Size variation of a contact hole from its rough edge: a model with two half-edges

Dear Jonas,

Cut the edge of your contact hole into two half-circles, and the mean diameter depends on just two random numbers, the average displacement of each half. Their variances and their covariance give the hole-to-hole variation of the mean diameter in closed form, with nothing lost from the continuous edge.

1. Premises and conventions

The nominal edge is a circle of radius a. In polar coordinates about its fixed centre, the edge of one hole is

r(θ) = a + δ(θ),

with δ positive outward and r positive and single-valued. Angle brackets ⟨ ⟩ denote the average over many holes with the same a, σ and ξ. I assume

⟨δ(θ)⟩ = 0,
⟨δ(θ) δ(θ′)⟩ = σ² exp(−s/ξ),

where s is the shorter arc between the two points, measured on the nominal circle, so that 0 ≤ s ≤ πa. Thus σ is the standard deviation of the radius at one fixed angle, and ξ is the correlation length. The variance below needs these two averages and no Gaussian distribution.

The diameter in direction θ is r(θ) + r(θ+π). Its average over all directions is the mean diameter of that hole:

D = (1/π) ∫₀^2π r(θ) dθ = 2a + (1/π) ∫₀^2π δ(θ) dθ.

For the numbers I take your EUV hole with 2a = 20 nm and ξ = 8 nm. The edge amplitude is an assumed parameter, σ = 0.8 nm, so the results in nanometres belong to this model hole.

2. The two-variable model

Define the mean displacement of each half:

m₁ = (1/π) ∫₀^π δ(θ) dθ,
m₂ = (1/π) ∫_π^2π δ(θ) dθ.

Then D − 2a = m₁ + m₂. Two is the smallest number of pieces that can have a covariance between pieces. By symmetry both halves have the same variance v = ⟨m₁²⟩ = ⟨m₂²⟩, and they share one covariance c = ⟨m₁m₂⟩. The whole problem is the matrix

| v  c |
| c  v |

Its eigenvectors are (1, 1)/√2, with eigenvalue v + c, and (1, −1)/√2, with eigenvalue v − c. In the first mode both halves move outward or inward together, and the hole changes size. In the second, one half moves out as far as the other moves in, and D stays the same. Hence

Var(D) = ⟨(m₁ + m₂)²⟩ = 2(v + c).

It remains to find v and c. Measure arcs in units of the half-perimeter, t = s/(πa), and write

κ = πa/ξ,  Q = exp(−κ).

So κ is the half-perimeter counted in correlation lengths.

Two points on the same half. Their direct separation t lies between 0 and 1, so the direct arc is the shorter one. For two points placed independently and uniformly on a segment of unit length, the separation has the density 2(1 − t). Therefore

v = 2σ² ∫₀¹ (1 − t) exp(−κt) dt = 2σ² (κ − 1 + Q)/κ².

Two points on different halves. Going one way round, their separation y lies between 0 and 2, with density y up to y = 1 and 2 − y beyond. The shorter arc is t = y in the first range and t = 2 − y in the second. Both ranges contribute equally, one for each of the two junctions between the halves, so t has the density 2t:

c = 2σ² ∫₀¹ t exp(−κt) dt = 2σ² [1 − (1 + κ)Q]/κ².

In the sum, the weights 1 − t and t add to 1:

v + c = 2σ² ∫₀¹ exp(−κt) dt = 2σ² (1 − Q)/κ.

This gives the result:

Var(D) = 4σ² (1 − Q)/κ = 4σ² [ξ/(πa)] [1 − exp(−πa/ξ)].

3. Your hole in numbers

half-perimeter in correlation lengths: κ = 3.93
variance of one half: v = 0.245 nm²
covariance of the halves: c = 0.0749 nm²
size mode: v + c = 0.320 nm²
opposed mode: v − c = 0.170 nm²
variance of the mean diameter: Var(D) = 0.639 nm²
standard deviation of the mean diameter: 0.799 nm, or 0.999 σ

If you treated the two halves as independent, you would set c = 0 and find a standard deviation of 0.699 nm. The covariance supplies 23.5 percent of Var(D). It comes from the correlation between points on different halves.

4. Comparison with the general statement

The same variance follows without any cut. Square the integral for D − 2a and average:

Var(D) = (1/π²) ∫₀^2π ∫₀^2π ⟨δ(θ) δ(θ′)⟩ dθ dθ′.

The covariance depends on the angular separation alone, so the integral over θ is the same for every θ′. The integral over θ′ gives 2π, and the two directions round the circle give a factor 2:

Var(D) = (1/π²) · 2π · 2σ² ∫₀^π exp(−aφ/ξ) dφ
= 4σ² [ξ/(πa)] [1 − exp(−πa/ξ)].

This equals 2(v + c) for every positive a and ξ. The two-variable model is therefore exact under the stated premises.

The assumed covariance must also be possible on a closed edge, which means that no Fourier mode may have a negative variance. With b = a/ξ, the mode strengths are, for n = 0, 1, 2, …,

pₙ = (1/π) ∫₀^π exp(−bφ) cos(nφ) dφ
= b [1 − (−1)ⁿ exp(−πb)] / [π(b² + n²)].

Since exp(−πb) < 1, all of them are positive. The term n = 0 is the uniform displacement, p₀ = (1 − Q)/κ, and Var(D) = 4σ²p₀.

Two limits show what the halves do. When ξ grows far beyond πa, κ tends to 0, and both v and c tend to σ². The edge then moves as one piece, and Var(D) tends to 4σ². When ξ shrinks far below πa, v approaches 2σ²/κ while c approaches 2σ²/κ². The correlation c/v between the halves tends to 0, and Var(D) approaches 4σ²ξ/(πa).

The step Var(D) = 2(v + c) is plotted here between these two limits: the parts 2v and 2c and their sum, in units of σ², against ξ for 2a = 20 nm. At short correlation lengths nearly all of Var(D) comes from 2v. Around the half-perimeter, πa = 31.4 nm, the covariance part is already comparable, and at long ξ the two parts become nearly equal.

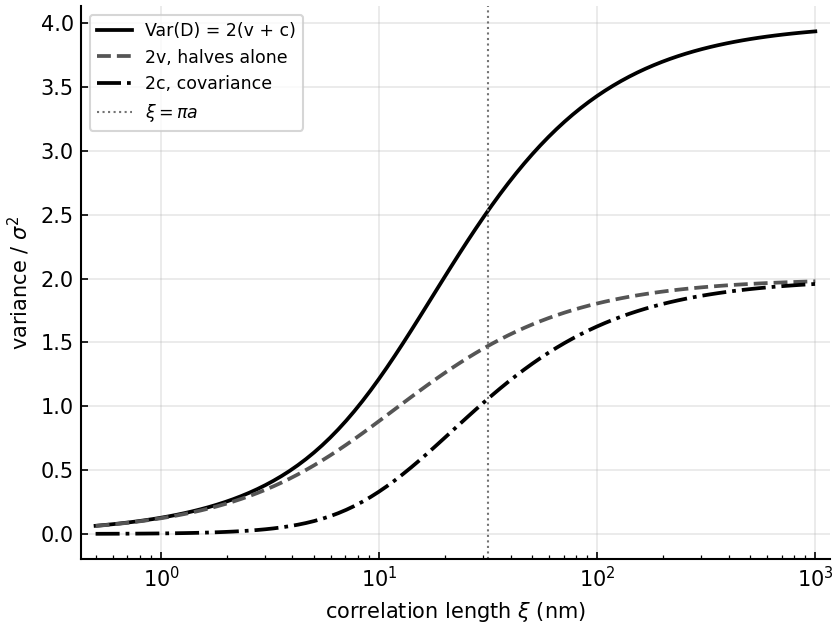

5. If you read the edge at a few angles

Suppose you measure n equally spaced radii, with n even, and take twice their average as the diameter. Neighbouring points have the correlation q = exp(−2κ/n), and opposite points have q^(n/2) = Q. One row of the correlation matrix adds up to

1 + 2(q + q² + … + q^(n/2 − 1)) + Q = (1 − Q)(1 + q)/(1 − q) = (1 − Q) coth(κ/n).

For n = 2 the bracket of powers is empty. The sampled diameter Dₙ therefore has

Var(Dₙ) = (4σ²/n)(1 − Q) coth(κ/n),
Var(Dₙ)/Var(D) = (κ/n) coth(κ/n).

Because tanh x < x for positive x, this ratio exceeds 1: sampling at a finite number of angles inflates the variance. For your hole the ratio is

n = 2: 2.04
n = 4: 1.30
n = 8: 1.08
n = 16: 1.02

The case n = 2 is a single diameter along one fixed direction. Its standard deviation is σ√[2(1 + Q)], here 1.14 nm. The ratio depends on κ and n alone, so the assumed σ does not enter the list.

6. How σ² divides between size and shape

On a single contour you can measure the mean-square departure from that contour's own mean radius:

S² = (1/2π) ∫₀^2π [r(θ) − D/2]² dθ.

The mean of δ round the contour is (D − 2a)/2. Subtracting its square from the mean of δ², and averaging over holes, gives

⟨S²⟩ = σ² − Var(D)/4.

The roughness seen within single holes therefore misses the part of σ² that appears as size variation. In the model hole √⟨S²⟩ is 0.693 nm, against σ = 0.8 nm.

At fixed σ and a, the fraction p₀ = ∫₀¹ exp(−κt) dt rises with ξ. A longer correlation length thus moves variance from shape to size. Doubling ξ in the model hole raises the standard deviation of D to 1.06 nm and lowers √⟨S²⟩ to 0.600 nm.

If your software reports the diameter of the circle of equal area, call it D_A. The area is ½∫₀^2π r² dθ = π(D²/4 + S²), so

D_A² = D² + 4S².

For a hole with D = 20 nm and S equal to the value of √⟨S²⟩ at the original ξ, D_A exceeds D by 0.0480 nm. The variance derived above is that of D.

7. Getting ξ from your contours

The division also runs backwards. Take complete contours, free of measurement noise, from holes that share a, σ and ξ. Measure the standard deviation of D and the root mean square of S, and then proceed in three steps:

(i) σ² = ⟨S²⟩ + Var(D)/4.
(ii) p₀ = Var(D)/(4σ²).
(iii) Solve (1 − exp(−κ))/κ = p₀, and set ξ = πa/κ.

The left side of (iii) falls steadily from 1 to 0 as κ grows from 0, so each p₀ between 0 and 1 gives one correlation length.

As a worked case, take made-up readings of 0.6 nm for the standard deviation of D and 0.7 nm for √⟨S²⟩, with 2a = 20 nm. Step (i) gives σ = 0.762 nm, step (ii) gives p₀ = 0.155, and step (iii) gives κ = 6.43 and ξ = 4.88 nm. Size variation and single-contour roughness together thus fix both parameters of the assumed covariance.

Yours,
Clara